\section*{Charge complexes with a logarithmic Keldysh interaction}

Two electrons and two holes in a polarisable sheet form a biexciton. When the screening length $r_*$ is far above the exciton size, scaling alone shows that its binding energy varies as $1/r_*$ at a fixed mass ratio and does not change when all masses are multiplied by the same factor. Cover the text below each question until you have an answer.

\subsection*{1. Premises}

The sheet is thin and lies in vacuum. Carrier $i$ has charge $z_i e$ with $z_i=\pm1$ and an isotropic effective mass, $m_e$ or $m_h$. The two electrons differ in spin or valley, and so do the two holes, so all carriers are treated as distinguishable. Exchange interactions are left out. In SI units write
\begin{equation}
K=\frac{e^2}{4\pi\varepsilon_0},\qquad U=\frac{K}{r_*}.
\end{equation}
In Gaussian units $U$ is $e^2/r_*$. The Keldysh interaction has the two-dimensional Fourier transform $2\pi K z_iz_j/[q(1+r_*q)]$. The angular integral of the inverse transform gives a Bessel function:
\begin{equation}
V_{ij}(r)=z_iz_jK\int_0^\infty\frac{J_0(qr)}{1+r_*q}\,dq .
\label{eq:keldysh}
\end{equation}

\subsection*{2. The interaction at short distance}

\textbf{Predict:} at $r\ll r_*$, does $V_{ij}$ diverge as $1/r$ or more weakly?

Insert a factor $e^{-\eta q}$ with $\eta>0$, and write $1/(1+r_*q)=\int_0^\infty e^{-t(1+r_*q)}dt$. The double integral now converges absolutely, so the order may be exchanged. The Laplace transform
\begin{equation}
\int_0^\infty J_0(qr)e^{-pq}\,dq=\frac{1}{\sqrt{r^2+p^2}}
\end{equation}
with $p=r_*t+\eta$ does the $q$ integral. Letting $\eta\to0$ and setting $x=r/r_*$ gives
\begin{equation}
V_{ij}=z_iz_jU\,F(x),\qquad
F(x)=\int_0^\infty\frac{e^{-t}}{\sqrt{x^2+t^2}}\,dt .
\end{equation}
Integrate by parts. The boundary terms vanish, and
\begin{equation}
F(x)=\int_0^\infty e^{-t}\,\mathrm{arsinh}(t/x)\,dt .
\end{equation}
For $y>0$,
\begin{equation}
\mathrm{arsinh}\,y=\ln(2y)+\ln\frac{1+\sqrt{1+1/y^2}}{2}.
\end{equation}
With $\int_0^\infty e^{-t}\ln t\,dt=-\gamma$, where $\gamma$ is Euler's constant, this becomes
\begin{equation}
F(x)=-\left[\ln\frac{x}{2}+\gamma\right]+R(x),
\end{equation}
\begin{equation}
R(x)=\int_0^\infty e^{-t}\ln\frac{1+\sqrt{1+x^2/t^2}}{2}\,dt .
\end{equation}
Since $\sqrt{1+x^2/t^2}\le1+x/t$ and $\ln(1+w)\le\sqrt w$ for $w\ge0$,
\begin{equation}
0\le R(x)\le\int_0^\infty e^{-t}\sqrt{\frac{x}{2t}}\,dt=\sqrt{\frac{\pi x}{2}}\;\longrightarrow\;0
\quad(x\to0).
\end{equation}
The divergence is therefore logarithmic:
\begin{equation}
V_{ij}(r)\to-z_iz_jU\left[\ln\frac{r}{2r_*}+\gamma\right],\qquad r\ll r_* .
\label{eq:log}
\end{equation}

\subsection*{3. Remove the units}

From here on, form \eqref{eq:log} is used for every pair within a complex. The Hamiltonian is
\begin{equation}
H=-\sum_i\frac{\hbar^2}{2m_i}\nabla_i^2
-U\sum_{i<j}z_iz_j\left[\ln\frac{r_{ij}}{2r_*}+\gamma\right].
\end{equation}

\textbf{Predict:} which length makes the kinetic energy comparable with $U$?

Let $\mu=m_em_h/(m_e+m_h)$ and measure positions as $\mathbf r_i=\ell\boldsymbol\rho_i$ with
\begin{equation}
\ell=\frac{\hbar}{\sqrt{2\mu U}} .
\end{equation}
Then $\hbar^2/(2m_i\ell^2)=U\mu/m_i$, and
\begin{equation}
\frac HU=-\sum_i\frac{\mu}{m_i}\nabla_{\rho_i}^2-\sum_{i<j}z_iz_j\ln\rho_{ij}
-P\left[\ln\frac{\ell}{2r_*}+\gamma\right],
\end{equation}
where $P=\sum_{i<j}z_iz_j$. With $\sigma=m_e/m_h$, the mass factors are $\mu/m_e=1/(1+\sigma)$ and $\mu/m_h=\sigma/(1+\sigma)$. The first two sums thus contain no parameter except $\sigma$. Let $\epsilon_C(\sigma)$ be their lowest energy for complex $C$, with its centre of mass at rest. Then
\begin{equation}
E_C=U\left\{\epsilon_C(\sigma)-P_C\left[\ln\frac{\ell}{2r_*}+\gamma\right]\right\}.
\label{eq:energy}
\end{equation}

\subsection*{4. Scale all masses}

\textbf{Predict:} if every mass is multiplied by $s$, does a biexciton's total energy change?

The ratio $\sigma$ stays fixed, while $\ell$ becomes $\ell/\sqrt s$. Equation \eqref{eq:energy} gives
\begin{equation}
E_C(s)-E_C(1)=\frac{U\ln s}{2}\,P_C .
\label{eq:shift}
\end{equation}
To evaluate $P_C$, expand the square of the total charge number $Q_C=\sum_iz_i$:
\begin{equation}
P_C=\frac12\left(Q_C^2-\sum_iz_i^2\right).
\end{equation}
This gives $P=-1$ for an exciton, $P=-1$ for a trion of either charge, and $P=-2$ for a biexciton. The total energy does change.

\subsection*{5. Subtract the dissociation products}

\textbf{Predict:} what remains of the shift in the binding energy?

Let $C$ split into $A$ and $B$, and define $E_b=E_A+E_B-E_C$. The pairs of $C$ are those within $A$, those within $B$, and those across, so
\begin{equation}
P_C=P_A+P_B+Q_AQ_B .
\end{equation}
A trion splits into an exciton and a free carrier, a biexciton into two excitons. In both cases at least one fragment is neutral, so $Q_AQ_B=0$. The bracket in \eqref{eq:energy} cancels, with all its dependence on $\ell$ and $r_*$:
\begin{equation}
E_b=\frac{K}{r_*}\,f_C(\sigma),\qquad
f_C=\epsilon_A+\epsilon_B-\epsilon_C .
\label{eq:binding}
\end{equation}
A free carrier at rest has $\epsilon=0$. The function $f_C$ differs between complexes, but for each one it depends on $m_e/m_h$ alone. One diffusion Monte Carlo value of $f_C$ at a given $\sigma$ therefore serves every mass scale and every $r_*$ within the premises.

\subsection*{6. The pair Jastrow factor}

Variational Monte Carlo averages the local energy $\Psi^{-1}H\Psi$. Take $\Psi=\Phi\exp\left(\sum_{i<j}u_{ij}\right)$, with $\Phi$ smooth and positive. Let one pair approach, $r=r_{ij}\to0$, while the other distances stay finite.

\textbf{Predict:} should $u_{ij}$ start with a term linear in $r$?

Try
\begin{equation}
u_{ij}=Br+A_{ij}r^2\ln\frac r\ell .
\end{equation}
In two dimensions
\begin{equation}
\nabla^2u_{ij}=\frac Br+4A_{ij}\left[\ln\frac r\ell+1\right].
\end{equation}
The gradient of $u_{ij}$ stays bounded, so terms with products of first derivatives stay bounded too. With the pair's reduced mass $\mu_{ij}=m_im_j/(m_i+m_j)$, the divergent part of the local energy is
\begin{equation}
-\frac{\hbar^2}{2\mu_{ij}}\left[\frac Br+4A_{ij}\ln\frac r\ell\right]
-Uz_iz_j\ln\frac r\ell .
\end{equation}
Nothing balances $B/r$, so $B=0$. The logarithms cancel if
\begin{equation}
A_{ij}=-\frac{\mu_{ij}Uz_iz_j}{2\hbar^2}.
\label{eq:jastrow}
\end{equation}
The pair factor thus has an $r^2\ln r$ term and no linear cusp. For an electron and a hole $A_{ij}=1/(4\ell^2)>0$. Since $r^2\ln(r/\ell)$ is negative at small $r$, this term makes the factor fall as the pair separates. Because $R(x)\to0$, the same coefficient removes the divergence for the full interaction \eqref{eq:keldysh}.

\subsection*{7. Illustration: a model of the monolayer MoSe$_2$ biexciton}

Assume $r_*=40$ \AA, $m_e=0.5$ and $m_h=0.6$ free-electron masses. These are model parameters, and the results below belong to the model. They give $\sigma=0.833$, $U=360$ meV and $\ell=6.23$ \AA.

First estimate the exciton size. Its relative motion has the scaled Hamiltonian $-\nabla_\rho^2+\ln\rho$. For the trial function $e^{-a\rho^2}$ the mean energy is
\begin{equation}
2a-\frac12\left[\ln(2a)+\gamma\right],
\end{equation}
which is lowest at $a=1/4$. There $\langle\rho^2\rangle=1/(2a)=2$, so the root-mean-square separation is $\sqrt2\,\ell=8.81$ \AA, or $x=0.220$. At this $x$ the logarithmic form of $F$ is $1.63$ and the omitted remainder $R$ is $0.187$. The energies that follow are those of the logarithmic Hamiltonian.

The full $F(x)$ bends away above the straight line of the logarithmic form as $x$ grows. Both are plotted against $x=r/r_*$ on a logarithmic axis, and the vertical line marks the root-mean-square separation $x=0.220$ estimated for the model parameters above. The logarithmic form changes sign at $x=1.12$, while $F$ stays positive.

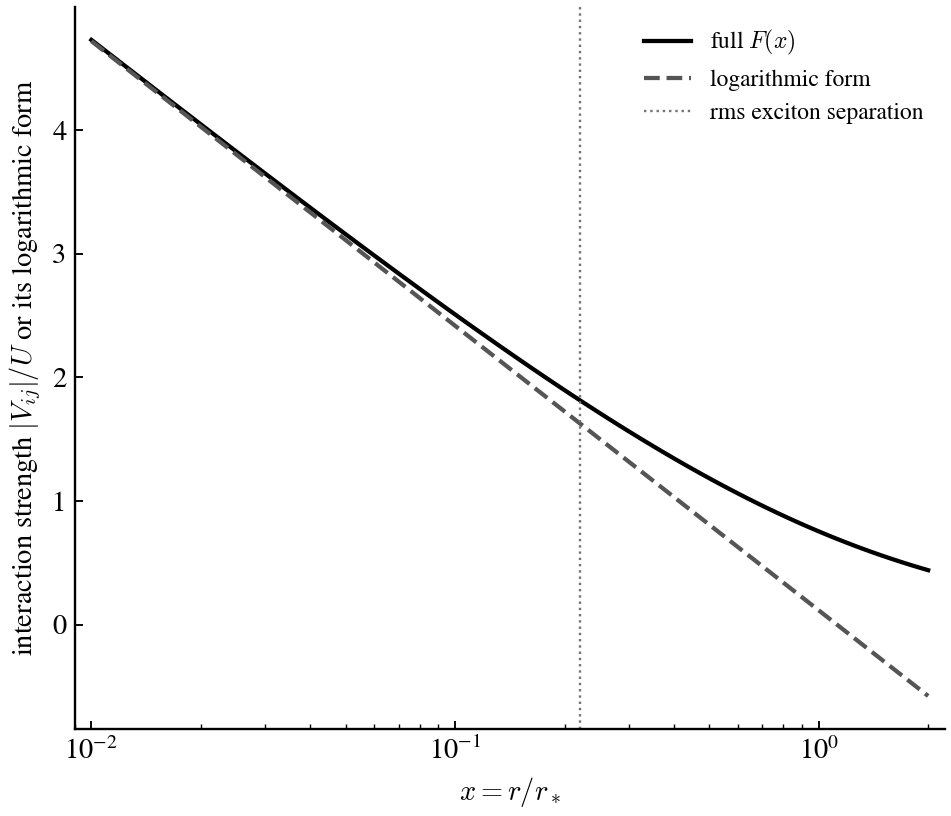

\textbf{Predict:} both masses are raised by a factor $s=1.2$. What happens to the biexciton and to its binding energy?

By \eqref{eq:shift} the biexciton's total energy falls by $U\ln s=65.6$ meV. Each exciton falls by $32.8$ meV, and two excitons together fall by as much as the biexciton. The binding energy stays at
\begin{equation}
E_b=(360\ \text{meV})\times f_{XX}(0.833).
\end{equation}